\section{Response of image contrast to a linear retardance tilt}

\paragraph{Model.} An i-line lens has image-side aperture $\mathrm{NA}=$ 0.40 and an assumed wavelength $\lambda=$ 365 nm. It images lines parallel to $y$ with pitch $p=$ 800 nm. Let $\rho=\sin\theta/\mathrm{NA}$ be the pupil coordinate along $x$. The phase of $x$-polarised light minus that of $y$-polarised light is $2\pi r\rho$, with $r=$ 0.05 waves at the pupil edge, and is shared equally as $\pm\pi r\rho$. There are no other aberrations. In the low-aperture model both polarisations have the same pupil spectrum $A(\rho)$ and no longitudinal field. With the upper sign for $x$-polarisation,
\begin{equation}
E_\pm(x)=\int_{-1}^{1}A(\rho)\,e^{2\pi i\rho x\,\mathrm{NA}/\lambda}\,e^{\pm i\pi r\rho}\,d\rho
=E_0\!\left(x\pm\frac{r\lambda}{2\,\mathrm{NA}}\right).
\end{equation}
The two images are therefore separated by
\begin{equation}
s=\frac{r\lambda}{\mathrm{NA}}.
\label{eq:split}
\end{equation}

Oblique illumination sends two orders through the pupil at $\rho=\pm\lambda/(2\,\mathrm{NA}\,p)$, and the stop blocks the others. Each image is then sinusoidal, with contrast $C_0$. In unpolarised light the two orthogonal components carry equal power and their intensities add:
\begin{equation}
\frac{I}{\bar I}=1+\frac{C_0}{2}\sum_{\pm}\cos\frac{2\pi(x\pm s/2)}{p}
=1+C_0\cos\phi\,\cos\frac{2\pi x}{p},\qquad
\phi=\frac{\pi r\lambda}{\mathrm{NA}\,p}.
\label{eq:contrast}
\end{equation}
For $0\le\phi<\pi/2$ the contrast is multiplied by $\cos\phi$, and the relative loss is $D=1-\cos\phi=2\sin^2(\phi/2)$.

\paragraph{Question.} How do $s$ and $D$ respond when one condition is changed as follows?
\begin{enumerate}
\item The tilt $r$ rises to 0.10 waves.
\item The pitch falls to 600 nm, with the illumination reset to keep the two orders symmetric.
\item The same lens is stopped down to $\mathrm{NA}=$ 0.30.
\item Another lens has $\mathrm{NA}=$ 0.30 but the original edge retardance $r$.
\item The light is polarised along $x$.
\end{enumerate}

\paragraph{Reasoning.} Since $\sin u/u$ falls on $0<u<\pi/2$, multiplying $\phi$ by $k>1$ raises $D$ by a factor less than $k^2$, as long as $k\phi<\pi$.
\begin{enumerate}
\item Both $s$ and $\phi$ double, so $D$ rises by less than a factor of 4.
\item Equation~(\ref{eq:split}) does not contain $p$, so $s$ stays fixed. The same displacement is a larger fraction of the period, and $D$ rises by less than 1.778 times.
\item The retardance at each angle is unchanged, so its edge value falls in proportion to $\mathrm{NA}$. The ratio $r/\mathrm{NA}$, and with it $s$ and $D$, stays fixed.
\item Now $r/\mathrm{NA}$ grows, so $s$ and $D$ both rise. The product $\mathrm{NA}\,p$ equals that of change 2, so $D$ does too.
\item One image remains. The splitting loss vanishes, but the pattern moves by $s/2$ towards negative $x$.
\end{enumerate}

\paragraph{Calculation.} Equations~(\ref{eq:split}) and~(\ref{eq:contrast}) give
\begin{center}
\begin{tabular}{lccc}
Case & $s$ (nm) & $\cos\phi$ & $D$ (\%)\\
\hline
Initial & 45.6 & 0.9840 & 1.60\\
1. Larger tilt & 91.2 & 0.9365 & 6.35\\
2. Smaller pitch & 45.6 & 0.9716 & 2.84\\
3. Same lens, stopped down & 45.6 & 0.9840 & 1.60\\
4. Other lens, same $r$ & 60.8 & 0.9716 & 2.84
\end{tabular}
\end{center}
The loss rises by a factor of 3.968 in change 1 and 1.774 in changes 2 and 4, below the respective bounds. In change 5 the loss is zero and the pattern shift is 22.8 nm.

How much contrast does a growing tilt cost at each of the two pitches? The plot shows $D$ in unpolarised light against the edge retardance $r$ for $p=$ 800 nm and 600 nm, with $\mathrm{NA}=$ 0.40 and $\lambda=$ 365 nm held fixed. Both curves start flat and steepen as $r$ grows, and at every nonzero tilt the smaller pitch loses more contrast.

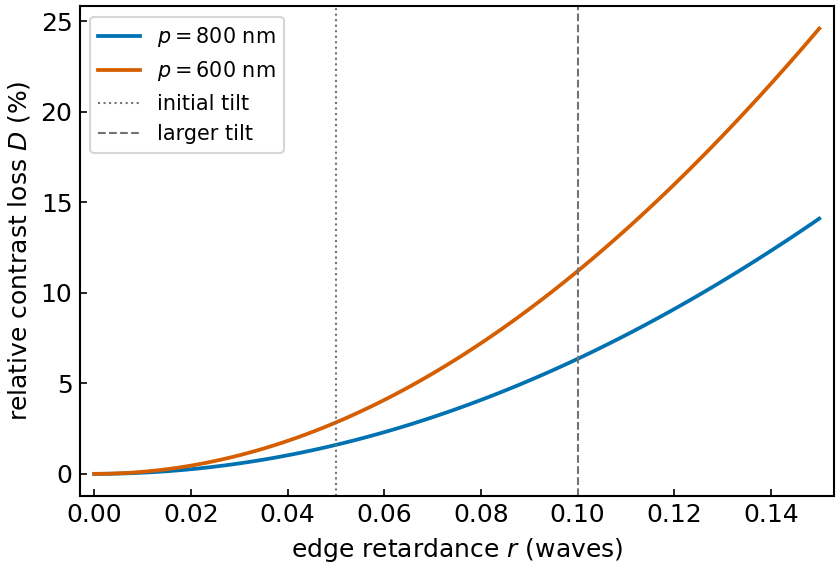

